# The Finkelstein–Hartle frequency operator

## Premises

**Student:** The Born rule assigns the probability $\langle\psi|P|\psi\rangle$ to the answer "yes" in a projective measurement. If you want to connect that number to relative frequencies without assuming the rule, what do you assume instead?

**Lecturer:** Three premises, none of which mentions probability.

1. A single system is described by a unit vector $\psi$ in a complex Hilbert space $\mathcal H$. The inner product is linear in its second argument, and $\|v\|^2=\langle v|v\rangle$.
2. A yes-or-no question is represented by an orthogonal projector, $P=P^\dagger=P^2$. Vectors in the range of $P$ have the answer "yes", and vectors in the range of $Q=1-P$ have the answer "no".
3. $N$ copies of the system are described in the tensor product $\mathcal H^{\otimes N}$, where the inner product of two product vectors is the product of the inner products of their factors. Copies prepared independently and identically are in the state $\Psi_N=\psi^{\otimes N}$, which is a unit vector.

From $P^2=P$ we get $Q^2=Q$ and $PQ=0$. I define two numbers,

$$p=\langle\psi|P|\psi\rangle=\|P\psi\|^2,\qquad q=\|Q\psi\|^2=1-p. \tag{1}$$

**Student:** But $p$ is the Born probability under another name.

**Lecturer:** So far it is the squared length of a projected vector. Since $p$ and $q$ are nonnegative and add up to 1, each lies between 0 and 1. At either end of that interval $\psi$ has a definite answer by premise 2, so I take $0<p<1$. We shall prove two statements about lengths, and then identify the further premises that turn them into statements about probability.

## An operator that counts

**Lecturer:** Let $P^{(k)}$ act as $P$ on copy $k$ and as the identity on the other copies. The Finkelstein–Hartle frequency operator is

$$F_N=\frac1N\sum_{k=1}^N P^{(k)}. \tag{2}$$

**Student:** That is an average of operators. Why should it have anything to do with counting answers?

**Lecturer:** Its spectral decomposition shows why. Write a list of answers as a string $s=(s_1,\dots,s_N)$, with $s_k=1$ for "yes" and $s_k=0$ for "no". Put $P_1=P$ and $P_0=Q$, and define

$$\Pi_s=P_{s_1}\otimes\cdots\otimes P_{s_N}.$$

Each $\Pi_s$ is an orthogonal projector. Two different strings differ in some position, where the product of their projectors contains $PQ=0$, so the ranges are mutually orthogonal. Expanding $(P+Q)^{\otimes N}=1$ shows that the $2^N$ projectors add up to the identity.

Because $PP_1=P_1$ and $PP_0=0$, we have $P^{(k)}\Pi_s=s_k\Pi_s$. Summing over $k$ gives $F_N\Pi_s=(n/N)\Pi_s$, where $n$ is the number of ones in $s$. Let $E_n$ be the sum of the $\Pi_s$ over all strings with $n$ ones. Then

$$F_N=\sum_{n=0}^N\frac nN\,E_n. \tag{3}$$

On a state in which every copy has a definite answer, $F_N$ therefore returns the fraction $f=n/N$ of answers "yes".

**Student:** Our state $\Psi_N$ is not such a state.

**Lecturer:** It is a sum of them, $\Psi_N=\sum_s\Pi_s\Psi_N$. I call the vector $\Pi_s\Psi_N$ the branch with record $s$. It is a product of $n$ factors $P\psi$ and $N-n$ factors $Q\psi$, so by premise 3 its squared norm is $p^nq^{N-n}$. There are $\binom Nn$ strings with $n$ ones, and squared norms of orthogonal vectors add. The part of $\Psi_N$ with frequency $n/N$ thus has the squared norm

$$w_n=\|E_n\Psi_N\|^2=\binom Nn p^nq^{N-n}. \tag{4}$$

By the binomial theorem these weights add up to $(p+q)^N=1$.

**Student:** That is the binomial distribution. You have used probability theory after all.

**Lecturer:** The product $p^nq^{N-n}$ came from the inner product on a tensor product. The binomial coefficient came from counting strings, and the addition came from the theorem of Pythagoras. None of these three steps says how often a record occurs.

## The norm identity

**Lecturer:** If $\Psi_N$ were an eigenvector of $F_N$ with eigenvalue $p$, the vector $(F_N-p)\Psi_N$ would vanish. To find its length, begin with one copy and define $\chi=(P-p)\psi$. Using $P^2=P$ and definition (1),

$$\langle\psi|\chi\rangle=p-p=0,\qquad \|\chi\|^2=\langle\psi|(P-p)^2|\psi\rangle=p-2p^2+p^2=pq. \tag{5}$$

Now write $F_N-p=N^{-1}\sum_k(P^{(k)}-p)$ and apply it to $\Psi_N$:

$$(F_N-p)\Psi_N=\frac1N\sum_{k=1}^N X_k,\qquad X_k=\psi\otimes\cdots\otimes\chi\otimes\cdots\otimes\psi,$$

with $\chi$ in position $k$.

**Student:** The squared norm of that sum has $N^2$ terms, and you divide by $N^2$. Why should it get small?

**Lecturer:** Because the cross terms vanish. For $j\ne k$, the inner product $\langle X_j|X_k\rangle$ contains the factor $\langle\chi|\psi\rangle$ from position $j$ and the factor $\langle\psi|\chi\rangle$ from position $k$, and both are zero by (5). Each of the $N$ diagonal terms equals $\|\chi\|^2=pq$, since the other positions contribute factors of 1. The total is $Npq/N^2$, which is our first result:

$$\boxed{\;\|(F_N-p)\Psi_N\|^2=\frac{p(1-p)}{N}\;} \tag{6}$$

It holds for every $N\ge1$, and the right side tends to zero as $N$ grows.

**Student:** You chose to subtract $p$. Perhaps another number would do as well, say the length $\sqrt p$ in place of its square.

**Lecturer:** Try any real number $a$, and split the vector as

$$(F_N-a)\Psi_N=(F_N-p)\Psi_N+(p-a)\Psi_N.$$

Every $X_k$ is orthogonal to $\Psi_N$, again by (5), so the two terms on the right are orthogonal. Hence

$$\|(F_N-a)\Psi_N\|^2=(p-a)^2+\frac{pq}{N}. \tag{7}$$

At each $N$ this is smallest for $a=p$, and it tends to zero if and only if $a=p$. The operator and the norm single out $p$ without our putting it in.

**Student:** Do you need the product state? I would expect it to be enough that each $P^{(k)}$ has the expectation value $p$.

**Lecturer:** Here is a counterexample. Take the unit vectors $y=P\psi/\sqrt p$ and $z=Q\psi/\sqrt q$, and form

$$\Phi_N=\sqrt p\;y^{\otimes N}+\sqrt q\;z^{\otimes N}.$$

Then $\langle\Phi_N|P^{(k)}|\Phi_N\rangle=p$ for every $k$. The two terms are orthogonal eigenvectors of $F_N$ with eigenvalues 1 and 0, so

$$\|(F_N-p)\Phi_N\|^2=p(1-p)^2+qp^2=pq.$$

This does not decrease with $N$. The expectation values of the single copies therefore do not suffice for (6), whose proof used the product form to remove the cross terms.

## The branches with the wrong frequency

**Student:** Equation (6) is one number for the whole vector. The branch in which every answer is "yes" is still there, and so are all the others far from $p$. How much of the vector do they make up?

**Lecturer:** Fix a tolerance $\varepsilon>0$ and add up all branches with $|f-p|>\varepsilon$. By orthogonality, the squared norm of this part is

$$W_N(\varepsilon)=\sum_{|n/N-p|>\varepsilon}w_n. \tag{8}$$

I call the complementary range, $|f-p|\le\varepsilon$, the window. A first bound follows from (6), which the spectral decomposition (3) turns into

$$\frac{pq}{N}=\sum_{n=0}^N\left(\frac nN-p\right)^2w_n.$$

Drop the terms inside the window, which are nonnegative, and replace the square by the smaller number $\varepsilon^2$ in the remaining terms. The right side becomes $\varepsilon^2W_N$, so

$$W_N(\varepsilon)\le\frac{pq}{N\varepsilon^2}. \tag{9}$$

**Student:** That falls as $1/N$, yet the branch with all answers "yes" has the squared norm $p^N$, which falls exponentially. Can you get an exponential bound for the whole sum?

**Lecturer:** Yes, by weighting the terms with an exponential in place of a square. For real $\lambda$, equations (3) and (4) and the binomial theorem give

$$\langle\Psi_N|e^{\lambda N(F_N-p)}|\Psi_N\rangle=\sum_{n=0}^N w_n\,e^{\lambda(n-Np)}=e^{-\lambda Np}\,(q+pe^\lambda)^N=e^{Ng(\lambda)}, \tag{10}$$

where

$$g(\lambda)=\ln(q+pe^\lambda)-\lambda p.$$

The problem for $N$ copies is now reduced to one function that does not depend on $N$. To bound it, introduce

$$u(\lambda)=\frac{pe^\lambda}{q+pe^\lambda},$$

which lies between 0 and 1 and has $u(0)=p$. Differentiation gives

$$g'=u-p,\qquad g''=\frac{pq\,e^\lambda}{(q+pe^\lambda)^2}=u(1-u)=\frac14-\left(u-\frac12\right)^2\le\frac14.$$

Also $g(0)=0$ and $g'(0)=0$. Since $g$ is smooth, Taylor's theorem with the Lagrange remainder says that $g(\lambda)=\tfrac12g''(\xi)\lambda^2$ for some $\xi$ between 0 and $\lambda$. Therefore

$$g(\lambda)\le\frac{\lambda^2}{8}. \tag{11}$$

**Student:** You stopped a Taylor series at second order. Doesn't that restrict you to small $\lambda$?

**Lecturer:** No term was dropped, because the Lagrange form is an equality. The bound $g''\le\tfrac14$ holds wherever $\xi$ lies, so (11) holds for every real $\lambda$ of either sign.

Now split $W_N=W_++W_-$, where $W_+$ collects the terms with $n-Np>N\varepsilon$ and $W_-$ those with $n-Np<-N\varepsilon$. Take $\lambda>0$. For each term of $W_+$ the factor $e^{\lambda(n-Np-N\varepsilon)}$ exceeds 1, and for every other $n$ it is still positive. Inserting this factor and extending the sum to all $n$ cannot decrease the sum, so by (10) and (11)

$$W_+\le e^{-\lambda N\varepsilon}\sum_{n=0}^N w_n\,e^{\lambda(n-Np)}\le\exp\left[N\left(\frac{\lambda^2}{8}-\lambda\varepsilon\right)\right].$$

**Student:** The left side does not contain $\lambda$, and the right side does. Which value am I supposed to take?

**Lecturer:** The inequality holds for each positive $\lambda$, so take the one that makes the right side smallest. The derivative of $\lambda^2/8-\lambda\varepsilon$ is $\lambda/4-\varepsilon$, which vanishes at $\lambda=4\varepsilon$. The minimum value is $2\varepsilon^2-4\varepsilon^2=-2\varepsilon^2$, and so $W_+\le e^{-2N\varepsilon^2}$.

**Student:** For $p\ne\tfrac12$ the weights are not symmetric about $p$. You cannot get the other side by symmetry.

**Lecturer:** I use the symmetry of the bound (11). For each term of $W_-$ the factor $e^{-\lambda(n-Np)-\lambda N\varepsilon}$ exceeds 1, so

$$W_-\le e^{-\lambda N\varepsilon+Ng(-\lambda)}\le\exp\left[N\left(\frac{\lambda^2}{8}-\lambda\varepsilon\right)\right].$$

The same choice $\lambda=4\varepsilon$ gives $W_-\le e^{-2N\varepsilon^2}$. Adding the two parts yields our second result, Hoeffding's inequality for the branch weights:

$$\boxed{\;W_N(\varepsilon)\le2\,e^{-2N\varepsilon^2}\;} \tag{12}$$

It holds for every $N\ge1$ and every $\varepsilon>0$, and the right side does not depend on $p$. To guarantee $W_N\le\delta$ for a chosen $\delta$ between 0 and 1, it suffices to take

$$N\ge\frac{\ln(2/\delta)}{2\varepsilon^2}. \tag{13}$$

The window may even shrink as $N$ grows. With $\varepsilon=N^{-1/4}$, the bound (12) becomes $2e^{-2\sqrt N}$, which still tends to zero.

## Is the state an eigenvector?

**Student:** Then for large $N$ the state must come close to an eigenvector of $F_N$, and premise 2 gives it a definite frequency.

**Lecturer:** That does not follow. By (7), the squared norm of $(F_N-a)\Psi_N$ is at least $pq/N>0$ for every real $a$, so $\Psi_N$ is not an eigenvector at any finite $N$. Nor does it approach an eigenspace. The vector nearest to $\Psi_N$ in the eigenspace with frequency $n/N$ is its projection $E_n\Psi_N$, at the squared distance $1-w_n$. I will show that the largest of the $w_n$ tends to zero.

The binomial theorem gives $(q+pe^{i\theta})^N=\sum_m w_m e^{im\theta}$. Multiply by $e^{-in\theta}$ and integrate over one period to pick out one coefficient:

$$w_n=\frac1{2\pi}\int_{-\pi}^{\pi}(q+pe^{i\theta})^N e^{-in\theta}\,d\theta.$$

The modulus of the integrand is controlled by

$$|q+pe^{i\theta}|^2=p^2+q^2+2pq\cos\theta=1-4pq\sin^2(\theta/2).$$

The sine is concave between 0 and $\pi/2$, so $|\sin(\theta/2)|\ge|\theta|/\pi$ on the range of integration. Together with $1-x\le e^{-x}$, this bounds the modulus of the integrand by $e^{-2Npq\theta^2/\pi^2}$. Extending the integral of this positive function to the whole real line gives

$$w_n\le\frac1{2\pi}\int_{-\infty}^{\infty}e^{-2Npq\theta^2/\pi^2}\,d\theta=\sqrt{\frac{\pi}{8Npq}}. \tag{14}$$

The right side is the same for all $n$ and tends to zero. The distance from $\Psi_N$ to the nearest eigenspace therefore tends to 1.

**Student:** So the weight piles up at $p$ by (12), and no eigenvalue keeps any of it by (14). How can both be true?

**Lecturer:** The eigenvalues are spaced by $1/N$, so a window of fixed width contains more and more of them. Each single weight tends to zero while their sum over the window tends to 1. The state approaches the subspace spanned by all the eigenspaces in the window, and its distance from that subspace is $\sqrt{W_N}$.

## Recording the answers

**Student:** Nothing has been measured yet. If each copy interacts with an apparatus, the state changes. Do your results survive?

**Lecturer:** Model the apparatus for each copy as a pointer with orthonormal states $|0\rangle$ and $|1\rangle$, prepared in $|0\rangle$. Let $\sigma$ exchange the two pointer states, and let the interaction be

$$V=P\otimes\sigma+Q\otimes1.$$

This operator is self-adjoint, and $V^2=(P+Q)\otimes1=1$, so it is unitary. It takes the system and its pointer to

$$\psi'=V(\psi\otimes|0\rangle)=P\psi\otimes|1\rangle+Q\psi\otimes|0\rangle.$$

The question "does the pointer read 1?" is the projector $P'=1\otimes|1\rangle\langle1|$, and $\langle\psi'|P'|\psi'\rangle=\|P\psi\|^2=p$. With a fresh pointer for each copy, the total state is $\psi'^{\otimes N}$. Premises 1 to 3 hold for $\psi'$ and $P'$, so (6) and (12) hold for the frequency of pointer readings, with the same $p$.

## From lengths to probabilities

**Student:** Now my main objection. You have shown that certain branches have a small total squared norm. Why should I conclude that they are unlikely?

**Lecturer:** From premises 1 to 3 you cannot, and a rival rule shows it. Give each record a probability proportional to the norm of its branch in place of the squared norm. The norm is $(\sqrt p)^n(\sqrt q)^{N-n}$, and the sum over all strings is $(\sqrt p+\sqrt q)^N$. The rival probability of a string with $n$ ones is therefore

$$\rho^n(1-\rho)^{N-n},\qquad \rho=\frac{\sqrt p}{\sqrt p+\sqrt q}. \tag{15}$$

These numbers are nonnegative and add up to 1. They also respect the definite answers of premise 2, since $\rho=0$ at $p=0$ and $\rho=1$ at $p=1$.

The proof of (12) used nothing about the weights except their binomial form, so it applies with $\rho$ in place of $p$. The rival probabilities thus concentrate at the frequency $\rho$. But $\rho/(1-\rho)=\sqrt{p/q}$, which differs from $p/q$ unless $p=\tfrac12$. Equations (6) and (12) remain true as statements about lengths, while the rival rule predicts another frequency.

**Student:** Then what must be added to get the Born rule?

**Lecturer:** Two more premises suffice.

4. Each measurement yields one answer. The answers for different copies are statistically independent, and "yes" has a common probability $r$ that does not depend on $N$.
5. Let $A_N$ be a set of records of length $N$, for each $N$. If the total squared norm of the branches in $A_N$ tends to zero as $N\to\infty$, then the probability of $A_N$ tends to zero.

Suppose that $r\ne p$, and choose $\varepsilon=|r-p|/3$. No frequency lies within $\varepsilon$ of both $r$ and $p$, since the triangle inequality would then give $3\varepsilon\le2\varepsilon$. Every record therefore belongs to at least one of the sets $|f-p|>\varepsilon$ and $|f-r|>\varepsilon$, and

$$1\le\Pr(|f-p|>\varepsilon)+\Pr(|f-r|>\varepsilon).$$

The first term tends to zero by (12) and premise 5. By premise 4 the number of answers "yes" is binomially distributed with parameter $r$. The second term is thus at most $2e^{-2N\varepsilon^2}$ by the proof of (12), and it is zero if $r$ is 0 or 1. The right side tends to zero while the left side stays at 1, which is a contradiction. Hence

$$r=p=\langle\psi|P|\psi\rangle.$$

**Student:** So premise 5 is the Born rule in disguise.

**Lecturer:** Given premises 1 to 4, the two are equivalent for this state and this question. We have just proved one direction. Conversely, if $r=p$, each record has the probability $p^nq^{N-n}$, which equals the squared norm of its branch, and premise 5 follows. Premise 5 prescribes no value of a probability at any finite $N$. The frequency theorem shows that this condition on limits nevertheless fixes the probability for a single copy.

## Single photons on a beam splitter

**Student:** Put numbers in. Send single photons onto a 70:30 beam splitter and ask whether each is transmitted. But photons are identical bosons, so what entitles you to label them by $k$?

**Lecturer:** The label belongs to a time slot. As a model, assume a lossless splitter, ideal detectors, and one photon in each of $N$ orthogonal temporal modes, all entering by the same port. After the splitter each slot has two modes, transmitted and reflected. The Fock states with one photon per slot are specified by choosing one of the two modes in each slot. These $2^N$ states are orthonormal, so they span a copy of $(\mathbb C^2)^{\otimes N}$, as premise 3 requires.

The transmittance is $T$ = 0.7 and the reflectance is $R=1-T$ = 0.30. As a phase convention, let the splitter act on the two mode amplitudes by

$$B=\begin{pmatrix}\sqrt T&i\sqrt R\\ i\sqrt R&\sqrt T\end{pmatrix},$$

which is unitary because $T+R=1$. A photon entering the first port leaves in the state

$$\psi=\sqrt T\,|\mathrm{trans}\rangle+i\sqrt R\,|\mathrm{refl}\rangle.$$

With $P=|\mathrm{trans}\rangle\langle\mathrm{trans}|$ we have $p=T$ and $pq$ = 0.21. Choose the tolerance $\varepsilon$ = 0.05, so that the window runs from $f$ = 0.65 to $f$ = 0.75, with both ends included. Subtracting the weights (4) inside the window from 1 gives $W_N$.

| Photons $N$ | Squared norm (6) | $W_N$ | Bound (9) | Bound (12) |
|---|---|---|---|---|
| 100 | 0.00210 | 0.230 | 0.840 | 1.21 |
| 400 | 5.25 × 10⁻⁴ | 0.0252 | 0.210 | 0.271 |
| 1000 | 2.10 × 10⁻⁴ | 4.91 × 10⁻⁴ | 0.0840 | 0.0135 |

**Student:** In the first row your exponential bound exceeds 1, and in the second it is still weaker than (9).

**Lecturer:** Both are upper bounds, so at each $N$ you may use the smaller one, and $W_N$ lies below both in every row. In the third row the exponential bound is the smaller. To guarantee $W_N\le\delta$ with $\delta$ = 0.001, condition (13) asks for 1521 photons, whereas (9) asks for $pq/(\delta\varepsilon^2)$ = 84000.

The exponential bound (12), a straight line on the logarithmic scale, drops below the slowly falling bound (9) near $N$ = 490. I have plotted both against $N$ for $p$ = 0.7 and $\varepsilon$ = 0.05, with the three exact values of $W_N$ from the table as points. The line reaches $\delta$ at the photon number given by (13), but the exact weight is already below $\delta$ at $N$ = 1000, so that condition is sufficient and not necessary.

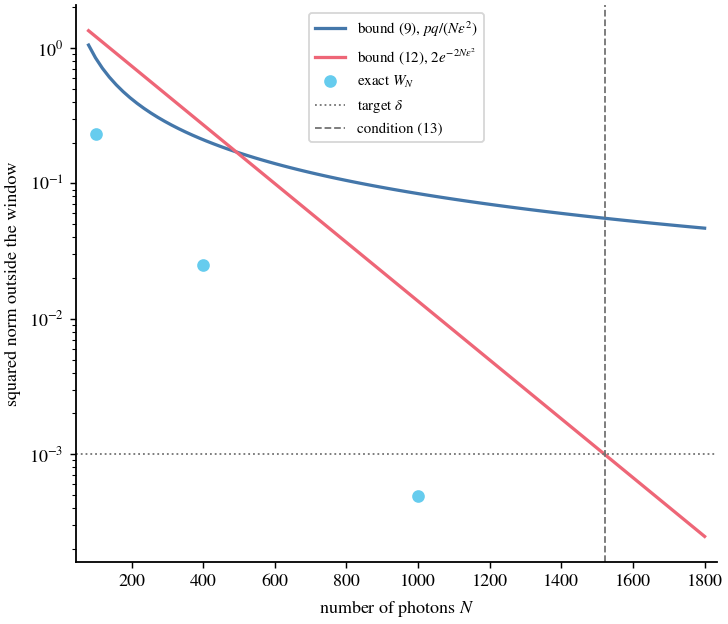

**Student:** And what do my two objections, about the eigenvector and about the rival rule, amount to for 1000 photons?

**Lecturer:** The eigenspace with $f=p$ has $n$ = 700 transmitted photons. Its weight (4) is 0.0275, below the bound 0.0432 from (14), so the squared distance of the state from that eigenspace is 0.972. The whole window, from 650 to 750 transmitted photons, carries the weight 0.99951.

The rival rule (15) has $\rho$ = 0.604, which lies outside the window, and it gives a count outside the window the probability 0.998. The branches with those same counts have the total squared norm 4.91 × 10⁻⁴. Under premises 4 and 5, this squared norm is the probability that the transmitted fraction of 1000 photons differs from 0.7 by more than 0.05.